# Appendix: A two-site model of the top-to-bottom uniformity of stacked lateral recesses

## A.1 Geometry and premises

A slit-shaped trench of width $W$ and depth $H=Np$ passes through a stack of $N$ tiers of pitch $p$. Each tier opens one cavity of gap $h<p$ and length $l$ into each of the two side walls. The depth $z$ is measured from the trench mouth, and the lateral distance $x$ from a cavity mouth. The structure is invariant along the slit, and flows and conductances are counted per unit slit length. The number density of the reactant is $c$ in the trench and $u$ in a cavity. The results hold under the following premises.

1. One dilute reactant diffuses by Fick's law, with constant diffusivities $D_t$ in the trench and $D_c$ in the cavities. There is no convection, and the products do not affect transport or reaction.
2. The density is uniform across the width of the trench and across the gap of a cavity. The cavities of tier $j$ join the trench at the point $z=(j-\tfrac12)p$, with no entrance resistance.
3. Exposed metal consumes reactant with a flux $ku$, where the rate constant $k$ is the same for every face. All other surfaces, including the trench floor, are inert.
4. The etch is slow, so that the density at each instant is the steady solution for the geometry of that instant.
5. The trench mouth is held at the density $c(0)=c_s$.

Two kinds of cavity are treated. In a **lined cavity** the metal covers floor and ceiling, and the end face is inert. In a **recess** the metal forms the end face at $x=l$, and floor and ceiling are inert. All cavities have the same length, except in Section A.7.

The uniformity is defined as $U=c(H)/c(0)$. Since the problem is linear, a cavity draws a flow proportional to the density at its mouth,

$$
J=\frac{hD_c}{l}\,g\,u(0), \tag{A1}
$$

which defines the dimensionless uptake $g$. A tier with its two cavities is therefore a sink of conductance $Y=2hD_cg/l$. The stack modulus $\Phi$ compares the conductance $NY$ of all sinks with the conductance $WD_t/H$ of the trench:

$$
\Phi^2=\frac{NYH}{WD_t}=\Lambda\,\frac{D_c\,g}{l},\qquad \Lambda=\frac{2H^2h}{pWD_t}. \tag{A2}
$$

## A.2 The general statement

In a lined cavity the balance of diffusion and consumption on two walls is $hD_c\,u''=2ku$, with $u'(l)=0$. Its solution is $u(x)=u(0)\cosh[\phi(1-x/l)]/\cosh\phi$, where $\phi$ is the cavity Thiele modulus. The entering flow $-hD_c\,u'(0)$ gives

$$
g=\phi\tanh\phi,\qquad \phi^2=\frac{2kl^2}{hD_c}. \tag{A3}
$$

In a recess the profile is linear, and the balance at the end face is $D_c[u(0)-u(l)]/l=ku(l)$. With the Damköhler number $\mathrm{Da}=kl/D_c$,

$$
u(l)=\frac{u(0)}{1+\mathrm{Da}},\qquad g=\frac{\mathrm{Da}}{1+\mathrm{Da}}. \tag{A4}
$$

The general statement follows when the tiers are spread into a continuous sink of strength $Y/p$ per unit depth. The trench then obeys $WD_t\,c''=(Y/p)\,c$, or $c''=\Phi^2c/H^2$, with $c'(H)=0$. Hence $c(z)=c_s\cosh[\Phi(1-z/H)]/\cosh\Phi$ and

$$
U=\frac{1}{\cosh\Phi}. \tag{A5}
$$

Inserting the two uptakes into (A2) gives

$$
\Phi^2_{\text{lined}}=\frac{2H^2hD_c\,\phi\tanh\phi}{pWlD_t},\qquad
\Phi^2_{\text{recess}}=\frac{\Lambda k}{1+\mathrm{Da}}. \tag{A6}
$$

## A.3 The smallest model

A model that distinguishes the top of the stack from the bottom needs at least two trench sites. They are placed at $z=H/4$ and $z=3H/4$, and each feeds half of the tiers. Each cavity is reduced to one site. The cavities attached to the same trench site are equivalent, so there are four unknown densities: two in the trench and two in the cavities.

**Cavity site.** For a recess the site is the end face, and (A4) is already the one-site solution. For a lined cavity the site is placed at $x=l/2$ and carries the whole reactive area. The diffusion conductance $2hD_c/l$ from the mouth to the site is then in series with the reaction conductance $2kl$. The site density is $u(0)/(1+\phi^2/2)$, and the uptake is

$$
g_1=\frac{\phi^2}{1+\phi^2/2}. \tag{A7}
$$

This step eliminates the cavity densities. They enter the trench equations through $\Phi$, evaluated from (A2) with the uptake of the cavity site.

**Trench sites.** The conductance between the two sites is $G=2WD_t/H$. The mouth lies half a spacing above the upper site and is joined to it by $2G$. Each site is a sink of conductance $NY/2=\varepsilon G$, with $\varepsilon=\Phi^2/4$. The balances at the upper and lower sites are

$$
2(c_s-c_1)=(c_1-c_2)+\varepsilon c_1,\qquad c_1-c_2=\varepsilon c_2. \tag{A8}
$$

The second equation gives $c_1=(1+\varepsilon)c_2$, and the first then gives $c_s=(1+2\varepsilon+\varepsilon^2/2)\,c_2$. No reactant flows below the lower site, so $c(H)=c_2$ and

$$
U_2=\frac{1}{1+\Phi^2/2+\Phi^4/32}. \tag{A9}
$$

Define $\kappa>0$ by $\cosh\kappa=1+\varepsilon/2$, or equivalently $\sinh(\kappa/2)=\sqrt{\varepsilon}/2$. Then $1+2\varepsilon+\varepsilon^2/2=2\cosh^2\kappa-1=\cosh2\kappa$, and (A9) becomes

$$
U_2=\frac{1}{\cosh\Phi_2},\qquad \Phi_2=4\,\operatorname{arsinh}\frac{\Phi}{4}. \tag{A10}
$$

The two-site model thus has the form (A5), with $\Phi_2$ in place of $\Phi$.

**Comparison.** The series $\cosh\Phi=1+\Phi^2/2+\Phi^4/24+\dots$ shows that, at equal $\Phi$, the reciprocals of (A5) and (A9) agree through order $\Phi^2$ and first differ by $\Phi^4/96$. Both give $1-U=\Phi^2/2$ to leading order. The uptakes (A3) and (A7) agree through order $\phi^2$ and first differ by $\phi^4/6$. For large $\Phi$ the two descriptions separate: $U_2$ falls as $32/\Phi^4$, whereas $U$ falls as $2e^{-\Phi}$.

## A.4 From two sites to the whole stack

Let $n$ sites lie at $z_j=(j-\tfrac12)H/n$, so that $G=nWD_t/H$ and $\varepsilon=\Phi^2/n^2$. Introduce the auxiliary values $c_0=2c_s-c_1$ and $c_{n+1}=c_n$, which represent the half spacing at the mouth and the inert floor. Every site then obeys

$$
c_{j-1}-2c_j+c_{j+1}=\varepsilon c_j,\qquad j=1,\dots,n. \tag{A11}
$$

With $\cosh\kappa=1+\varepsilon/2$ as before, the solution that satisfies the floor condition is $c_j=C\cosh[(n+\tfrac12-j)\kappa]$. The addition theorem gives the densities at the two ends:

$$
c_s=\frac{c_0+c_1}{2}=C\cosh n\kappa\,\cosh\frac{\kappa}{2},\qquad c_n=C\cosh\frac{\kappa}{2}.
$$

The factor $\cosh(\kappa/2)$ cancels in their ratio, so that for every $n$

$$
U_n=\frac{1}{\cosh\Phi_n},\qquad \Phi_n=n\kappa=2n\,\operatorname{arsinh}\frac{\Phi}{2n}. \tag{A12}
$$

For $n=N$ the sites coincide with the tiers, and (A12) is the solution of premises 1–5 without any spreading of the sinks. Identical cavities etch at rates proportional to the densities at their mouths. The ratio of the bottom rate to the top rate is therefore

$$
S_n=\frac{c_n}{c_1}=\frac{\cosh(\kappa/2)}{\cosh[(n-\tfrac12)\kappa]}. \tag{A13}
$$

It exceeds $U_n$, because the top site lies below the mouth and $c_1<c_s$.

The same chain describes a lined cavity. The flow entering the chain is $2G(c_s-c_1)=2Gc_s\tanh n\kappa\,\tanh(\kappa/2)$. Replacing $WD_t/H$ by $hD_c/l$ and $\Phi$ by $\phi$ gives the uptake of a cavity with $n$ sites,

$$
g_n=2n\tanh n\kappa_c\,\tanh\frac{\kappa_c}{2},\qquad \sinh\frac{\kappa_c}{2}=\frac{\phi}{2n}. \tag{A14}
$$

For $n=1$ this is (A7). As $n\to\infty$, $n\kappa_c\to\phi$ and $g_n\to\phi\tanh\phi$, while $\Phi_n\to\Phi$ in (A12). Both hyperbolic functions of the general statement are thus limits of the one recurrence (A11).

The difference between the chain and the continuum can be bounded. For $y>0$ the derivative $(1+y^2)^{-1/2}$ of $\operatorname{arsinh}y$ lies between $1-y^2/2$ and 1, so $y-y^3/6<\operatorname{arsinh}y<y$. It follows that $0<\Phi-\Phi_n<\Phi^3/(24n^2)$. Between $\Phi_n$ and $\Phi$ the slope of $\ln\cosh$ is positive and at most $\tanh\Phi$. Hence, at equal $\Phi$,

$$
0<\ln\frac{U_n}{U}<\frac{\Phi^3\tanh\Phi}{24n^2}. \tag{A15}
$$

A finite chain is more uniform than the continuum, and the bound on the difference falls as $n^{-2}$.

The uniformity $U_n$ of (A12) is plotted on a logarithmic scale against the stack modulus $\Phi$ for $n=1$, 2, 4 and 10 sites, together with the continuum result (A5). Every chain lies above the continuum, by a factor that grows with $\Phi$ and shrinks as sites are added. The vertical lines mark the two examples of Section A.5: the curves nearly coincide for the recesses, at $\Phi=$ 0.316, but have begun to separate for the lined cavities, at $\Phi=$ 2.21.

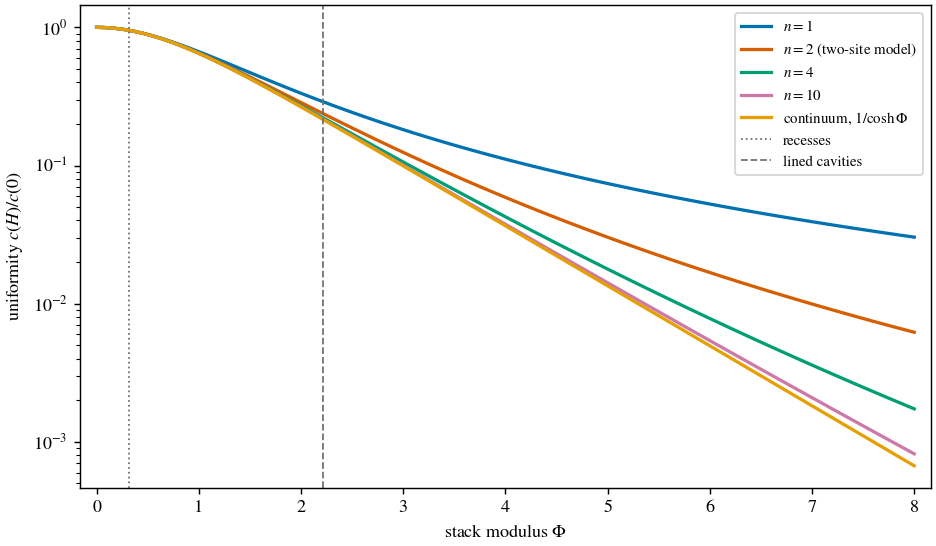

## A.5 Numbers for a stack of 100 tiers

The example is a model of an isotropic tungsten recess in a memory stack fed by a dilute fluorine source. It has $N=$ 100 tiers with $p=$ 50 nm and $h=$ 20 nm, and a trench with $W=$ 100 nm and $H=$ 5000 nm. The lined cavities have $l=$ 500 nm and the recesses have $l=$ 50 nm. The assumed parameters are $D_t=$ 0.4 cm²/s, $D_c=$ 0.08 cm²/s and $k=$ 2 cm/s, so the results are those of the model and not measured properties of tungsten. They give $\Lambda=$ 5 s/m, with $\phi=$ 0.250 for the lined cavity and $\mathrm{Da}=$ 1.25 × 10⁻⁴ for the recess.

The first table compares the smallest model, with two trench sites and one site per cavity, with the general statement.

| Quantity | Lined cavities | Recesses |
|---|---|---|
| $g$, one site | 0.06061 | 1.250 × 10⁻⁴ |
| $g$, general | 0.06123 | 1.250 × 10⁻⁴ |
| $\Phi$, with the one-site uptake | 2.202 | 0.3162 |
| $\Phi$, general | 2.213 | 0.3162 |
| $U_2$, smallest model (A9) | 0.24045 | 0.95210 |
| $U$, general statement (A5) | 0.21611 | 0.95201 |

The smallest model exceeds the general value by 11 % for the lined cavities and by 0.010 % for the recesses. Along one lined cavity the density falls to $1/\cosh\phi=$ 0.970 of its mouth value, whereas along the trench it falls to 0.216. The trench thus causes the larger depletion, although it is the wider channel and has the larger diffusivity.

The second table refines the trench while keeping the general uptakes (A3) and (A4).

| Trench sites $n$ | $U_n$, lined | $\ln(U_n/U)$, lined | Bound (A15), lined | $U_n$, recess |
|---|---|---|---|---|
| 1 | 0.28992 | 0.294 | 0.441 | 0.95239 |
| 2 | 0.23815 | 0.0971 | 0.110 | 0.95210 |
| 4 | 0.22194 | 0.0266 | 0.0276 | 0.95203 |
| 10 | 0.21706 | 0.00439 | 0.00441 | 0.95201 |
| 100 | 0.21612 | 4.41 × 10⁻⁵ | 4.41 × 10⁻⁵ | 0.95201 |

The row $n=2$ shows that most of the excess of the smallest model for lined cavities comes from lumping the trench, and the smaller part from lumping the cavity. The last row is the actual stack. Its bottom-to-top rate ratio (A13) is 0.2185 for the lined cavities and 0.9525 for the recesses.

## A.6 The rate constant allowed by a uniformity target

The uptake rises with $k$, and the uniformity falls with $\Phi$. A requirement that the uniformity be at least $U_*$, with $0<U_*<1$, therefore sets a largest stack modulus $\Phi_*$. Inverting (A9) and (A5) gives

$$
\Phi_*^2=8\left[\sqrt{\frac{1+1/U_*}{2}}-1\right]\ \ \text{(two sites)},\qquad
\Phi_*=\operatorname{arcosh}\frac{1}{U_*}\ \ \text{(general)}. \tag{A16}
$$

By (A2) the allowed uptake is $g_*=\Phi_*^2\,l/(\Lambda D_c)$. If the uptake reaches this value, it does so at the largest allowed rate constant $k_*$. For a recess with $g_*<1$, (A4) gives $k_*=(D_c/l)\,g_*/(1-g_*)$. For a lined cavity $k_*=hD_c\phi_*^2/(2l^2)$. Here $\phi_*^2=g_*/(1-g_*/2)$ in the one-site description, provided $g_*<2$, and $\phi_*$ is the positive root of $\phi\tanh\phi=g_*$ in the general one. The uptakes (A4) and (A7) stay below 1 and 2 respectively, so every $k$ meets the target for a recess with $g_*\ge1$ and for a one-site lined cavity with $g_*\ge2$.

For $U_*=$ 0.99 the recesses allow $k_*=$ 0.4035 cm/s in the smallest model and 0.4034 cm/s by the general statement. The lined cavities allow 0.008072 cm/s and 0.008068 cm/s respectively.

## A.7 From rate ratio to depth ratio

Now let each recess have its own length $l_j(t)$, starting from $l_j=0$. If $\Omega$ is the metal volume removed per reactant particle consumed, (A4) gives

$$
\frac{dl_j}{dt}=\frac{\Omega k\,c_j}{1+kl_j/D_c},\qquad
l_j+\frac{kl_j^2}{2D_c}=\Omega k\int_0^t c_j\,dt'. \tag{A17}
$$

The density decreases down the trench, so the top recess is the deepest. Let $\mathrm{Da}$ denote $kl_1/D_c$ at the end of the etch. Throughout the etch each tier conductance $Y_j=2hk/(1+kl_j/D_c)$ then lies between $2hk/(1+\mathrm{Da})$ and $2hk$.

The flow between two neighbouring tiers feeds all the tiers below, so that

$$
c_{j-1}=c_j+\sum_{i=j}^{N}\varepsilon_ic_i,\qquad \varepsilon_i=\frac{Y_i\,p}{WD_t},\qquad j=2,\dots,N.
$$

Iterating upward from the floor shows that $c_1/c_N$ is a polynomial in the $\varepsilon_i$ with non-negative coefficients. The ratio $c_N/c_1$ therefore lies between the values of (A13) for the two extreme uniform stacks. Call them $S^-$, for $\Phi^2=\Lambda k$, and $S^+$, for $\Phi^2=\Lambda k/(1+\mathrm{Da})$.

By (A17) the ratio of the front speeds is $c_N/c_1$ times $(1+kl_1/D_c)/(1+kl_N/D_c)$, a factor between 1 and $1+\mathrm{Da}$. The resulting bounds on the speed ratio are constant in time, and integration carries them over to the final depths:

$$
S^-\le\frac{l_N}{l_1}\le(1+\mathrm{Da})\,S^+. \tag{A18}
$$

As $\mathrm{Da}\to0$ at fixed $\Lambda k$ the two bounds meet, and the depth ratio equals the rate ratio (A13). If also $N\to\infty$ at fixed $\Phi$, it equals $1/\cosh\Phi$.

In the model stack, with the top recess etched to 50 nm, the depth ratio lies between 0.95246 and 0.95259. The bottom recess is then between 47.62 nm and 47.63 nm deep.